## Appendix A. Residual oxide coverage from randomly nucleated growing voids

### A.1 Model and result

A chemical oxide of uniform thickness $h$ covers Si(100) and is held at constant temperature in vacuum from time $t=0$. In the model, oxide is consumed at the rims of voids by the reaction $\mathrm{Si+SiO_2\to 2\,SiO}$, the SiO is pumped away, and no oxide regrows. The premises are:

1. A void starts as a point and passes through the whole film. The oxide between voids keeps its thickness.
2. Every rim advances into the oxide along its normal at a constant speed $v$, the same in all directions. Rims vanish where they meet.
3. Voids open at $t=0$ at preexisting sites, $N$ per unit area. Thereafter nucleation attempts fall on the surface at a constant rate $I$ per unit area, and an attempt opens a void if it lands on oxide.
4. Sites and attempts are distributed uniformly and independently of one another.

Let $\theta(t)$ be the mean fraction of the surface still covered by oxide. On an unbounded surface,

$$\theta(t)=\exp\left(-\pi Nv^2t^2-\frac{\pi}{3}Iv^2t^3\right). \tag{A1}$$

Preexisting sites alone ($I=0$) and constant nucleation alone ($N=0$) give, respectively,

$$\theta_N=\exp\left(-\pi Nv^2t^2\right),\qquad \theta_I=\exp\left(-\frac{\pi}{3}Iv^2t^3\right). \tag{A2}$$

Both derivations start from a square cell of area $A$ with periodic edges, followed up to a time $t_m$. Its side exceeds $2vt_m$, so that no void meets its own periodic image. The cell contains $M=NA$ sites and $K=IAt_m$ attempts, the latter with birth times $\tau$ uniform on $[0,t_m]$. Its mean oxide fraction is written $\theta_{M,K}(t)$. All points of the cell are statistically equivalent, so $\theta_{M,K}$ is also the probability that any chosen point is covered. The unbounded surface is the limit $A\to\infty$ at fixed $N$, $I$ and $t_m$.

By premise 2, the bare region is the union of discs of radius $v(t-\tau)$ centred on the successful nuclei, with $\tau=0$ for the sites. An attempt that lands on bare silicon may be given such a disc as well, called a phantom. Suppose attempt $j$ lands at $\mathbf x_j$ inside the older disc $i$, so that $|\mathbf x_j-\mathbf x_i|\le v(\tau_j-\tau_i)$. By the triangle inequality, any point $\mathbf x$ of its disc at a later time $t$ satisfies

$$|\mathbf x-\mathbf x_i|\le v(t-\tau_j)+v(\tau_j-\tau_i)=v(t-\tau_i). \tag{A3}$$

A phantom therefore stays inside the older disc and removes no oxide. The bare region equals the union of the discs of all sites and all attempts, successful or not, and these discs are independent by premise 4.

### A.2 First derivation: probability of an empty capture region

Fix a point $P$ and a time $t\le t_m$. A nucleus born at time $\tau$ and distance $r$ from $P$ has reached $P$ if $r\le v(t-\tau)$. In the space of two surface coordinates and birth time, this condition defines a cone with its apex at $(P,t)$ and a base of radius $vt$ at $\tau=0$. The point is still covered precisely when the base contains no site and the cone contains no attempt.

A given site lies in the base with probability

$$p=\frac{\pi v^2t^2}{A}. \tag{A4}$$

A given attempt is uniformly distributed in a box of volume $At_m$. It lies in the cone with a probability equal to the ratio of the volumes,

$$q=\frac{1}{At_m}\int_0^t\pi v^2(t-\tau)^2\,d\tau=\frac{\pi v^2t^3}{3At_m}. \tag{A5}$$

Since the placements are independent, the probabilities of missing these regions multiply:

$$\theta_{M,K}=(1-p)^M(1-q)^K. \tag{A6}$$

The products $Mp=\pi Nv^2t^2$ and $Kq=\pi Iv^2t^3/3$ do not depend on $A$, whereas $p$ and $q$ are proportional to $1/A$. Expanding the logarithm of (A6) gives

$$\ln\theta_{M,K}=-Mp-Kq-\tfrac12\left(Mp^2+Kq^2\right)-\dots$$

The terms after the first two vanish as $1/A$ or faster. Hence

$$\lim_{A\to\infty}\ln\theta_{M,K}=-X(t),\qquad X(t)=\pi Nv^2t^2+\frac{\pi}{3}Iv^2t^3, \tag{A7}$$

which is (A1). The exponent $X$ is the mean number of discs, phantoms included, that contain $P$. The factor $1/3$ is that of the volume of a cone.

The same count connects the mean to the coverage of a single specimen. Two points more than $2vt$ apart have disjoint cones. For the pair, $p$ and $q$ are doubled, and the probability that both are covered tends to $e^{-2X}=\theta^2$. Their covariance is thus zero. For closer points it cannot exceed the single-point variance $\theta(1-\theta)$. Integrating the covariance over all pairs of points in a window of area $A_w$ gives, for the oxide fraction $f$ in that window,

$$\operatorname{Var}f\le\frac{4\pi v^2t^2}{A_w}\,\theta(1-\theta). \tag{A8}$$

The fraction in one window therefore converges to $\theta$ in mean square as the window grows.

### A.3 Second derivation: balance of oxide loss at the moving rims

This route follows the boundary between oxide and bare silicon in time. Let $\lambda_{M,K}(t)$ be its mean length per unit area. During an interval $dt$ each element of rim sweeps a strip of width $v\,dt$. Corners where rims meet, and voids born within the interval, change the swept area at higher order in $dt$. The balance of oxide area is

$$\frac{d\theta_{M,K}}{dt}=-v\,\lambda_{M,K},\qquad \theta_{M,K}(0)=1. \tag{A9}$$

To find the rim length, single out one disc born at $\tau$. Its full circumference is $2\pi v(t-\tau)$. An element of this circle borders on oxide if none of the other discs contains it. The other discs are placed independently of the chosen one, so the element borders on oxide with a probability equal to the mean coverage of a cell from which the chosen disc has been removed. This is $\theta_{M-1,K}$ if the disc belongs to a site, and $\theta_{M,K-1}$ if it belongs to an attempt. Summing over discs and averaging over birth times gives

$$\lambda_{M,K}=\frac{M}{A}\,2\pi vt\,\theta_{M-1,K}+\frac{K}{At_m}\,\theta_{M,K-1}\int_0^t2\pi v(t-\tau)\,d\tau,$$

that is,

$$\lambda_{M,K}=2\pi Nvt\,\theta_{M-1,K}+\pi Ivt^2\,\theta_{M,K-1}. \tag{A10}$$

Equations (A9) and (A10) link cells with different numbers of nuclei, and a geometric bound closes them. Removing one disc cannot lower the oxide area, and it restores at most the area $\pi v^2t^2$. Both $\theta_{M-1,K}-\theta_{M,K}$ and $\theta_{M,K-1}-\theta_{M,K}$ thus lie between zero and $\pi v^2t^2/A$. It follows that

$$\frac{d\theta_{M,K}}{dt}=-g(t)\left[\theta_{M,K}+\delta(t)\right],\qquad g(t)=2\pi Nv^2t+\pi Iv^2t^2, \tag{A11}$$

where $\delta$ is a weighted mean of the two differences and obeys $0\le\delta\le\pi v^2t^2/A$. Define

$$G(t)=\int_0^t g(s)\,ds=\pi Nv^2t^2+\frac{\pi}{3}Iv^2t^3.$$

Multiplying (A11) by the integrating factor $e^{G}$ and integrating from the initial condition yields

$$e^{-G(t)}-\theta_{M,K}(t)=\int_0^t g(s)\,e^{G(s)-G(t)}\,\delta(s)\,ds.$$

Throughout the integral $\delta(s)\le\pi v^2t^2/A$, and the remaining factor integrates to $1-e^{-G(t)}$. Therefore

$$0\le e^{-G}-\theta_{M,K}\le\frac{\pi v^2t^2}{A}\left(1-e^{-G}\right). \tag{A12}$$

As $A\to\infty$ the upper bound vanishes and $\theta=e^{-G}$, which is again (A1). The rim length per unit area follows from (A10):

$$\lambda=\left(2\pi Nvt+\pi Ivt^2\right)\theta. \tag{A13}$$

Real voids are born at the reduced rate $I\theta(\tau)$ per unit total area, yet (A13) contains the full rate $I$. By (A3), a circle that borders on oxide cannot be a phantom. Given that an attempt at $\tau$ succeeded, an element of its circle therefore borders on oxide at $t$ with probability $\theta(t)/\theta(\tau)$. The product of this probability and the real birth rate is $I\theta(t)$, so the reduction cancels.

### A.4 What each route assumes

**The first route** needs the bare region to be a union of independently placed shapes of known area. It uses independence for all nuclei at once, in the product (A6), and treats a single instant. It makes no use of the length or smoothness of the rims. Because it can be applied to pairs of points, it also gives the fluctuation bound (A8).

**The second route** needs a local law of motion: oxide is lost at piecewise smooth rims that advance at normal speed $v$. It uses independence in the form that singling out one disc leaves the distribution of the others unchanged. It uses neither the cone nor the product (A6), and the exponential arises from a differential equation. It also gives the rim length (A13) and the finite-cell bound (A12).

**Both routes** rest on random placement, and the site density alone does not fix the coverage. Sites on a square lattice of density $N$ clear the surface completely when $vt=(2N)^{-1/2}$, the distance from a site to the centre of a lattice square. Random sites at that moment leave the fraction $e^{-\pi/2}=$ 0.208.

Both routes also rest on the containment of phantoms, for which (A3) uses the constant speed. If the radius grew instead as the square root of the void's age, a phantom born just inside a rim would overtake that rim, because $\sqrt{\tau}+\sqrt{t-\tau}>\sqrt{t}$ for $0<\tau<t$. With $I=0$ there are no phantoms, and (A6) gives $\theta=\exp(-\pi NR^2)$ in the large-cell limit for any common nondecreasing radius $R(t)$.

### A.5 Consequences for a model film

Equation (A1) depends on the products $Nv^2$ and $Iv^2$, so a coverage curve does not separate growth speed from nucleation. Its logarithmic slope is

$$\frac{d\ln(-\ln\theta)}{d\ln t}=2+\frac{It}{3N+It}, \tag{A14}$$

which equals 2 for preexisting sites and 3 for constant nucleation. Inverting (A2) gives the times needed to reach a residual fraction $\varepsilon$:

$$t_N=\left[\frac{\ln(1/\varepsilon)}{\pi Nv^2}\right]^{1/2},\qquad t_I=\left[\frac{3\ln(1/\varepsilon)}{\pi Iv^2}\right]^{1/3}. \tag{A15}$$

For $N=0$, the total number of real voids opened per unit area is

$$n=I\int_0^\infty\theta_I\,dt=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{\pi}\right)^{1/3}\left(\frac{I}{v}\right)^{2/3}. \tag{A16}$$

Consider a film with $h=$ 1 nm at 850 °C. Thickness and temperature enter the coverage through $v$, $N$ and $I$. Take an assumed speed $v=$ 5 nm/s, together with either an assumed site density $N=$ 10⁸ cm$^{-2}$ or an assumed nucleation rate $I=$ 10⁶ cm$^{-2}$ s$^{-1}$. The following values belong to this model.

| $t$ (s) | $\theta_N$ (preexisting sites) | $\theta_I$ (constant nucleation) |
|---|---|---|
| 60 | 0.754 | 0.945 |
| 120 | 0.323 | 0.636 |
| 200 | 0.0432 | 0.123 |
| 400 | 3.49 × 10⁻⁶ | 5.29 × 10⁻⁸ |

The two curves cross at $t=3N/I=$ 300 s, after which constant nucleation leaves less oxide. A residual fraction $\varepsilon=$ 10⁻⁶ is reached after 419 s with preexisting sites and after 375 s with constant nucleation. In the latter case a total of 1.40 × 10⁸ voids per cm$^2$ open as the oxide is removed.

Time $t$ runs along the horizontal axis of the figure, which shows the two coverages (A2) on a logarithmic scale for $v=$ 5 nm/s and either $N=$ 10⁸ cm$^{-2}$ or $I=$ 10⁶ cm$^{-2}$ s$^{-1}$. Preexisting sites clear the surface faster at first, but $\ln\theta_I$ falls as $t^3$ and $\ln\theta_N$ only as $t^2$. The curve for constant nucleation therefore passes below the other at 300 s and reaches the level $\varepsilon$ first.

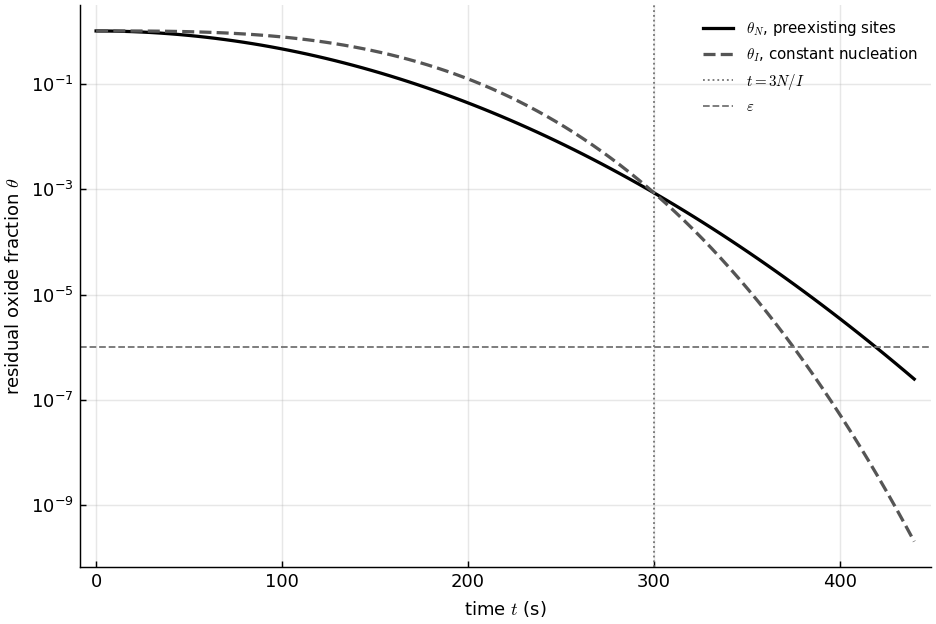

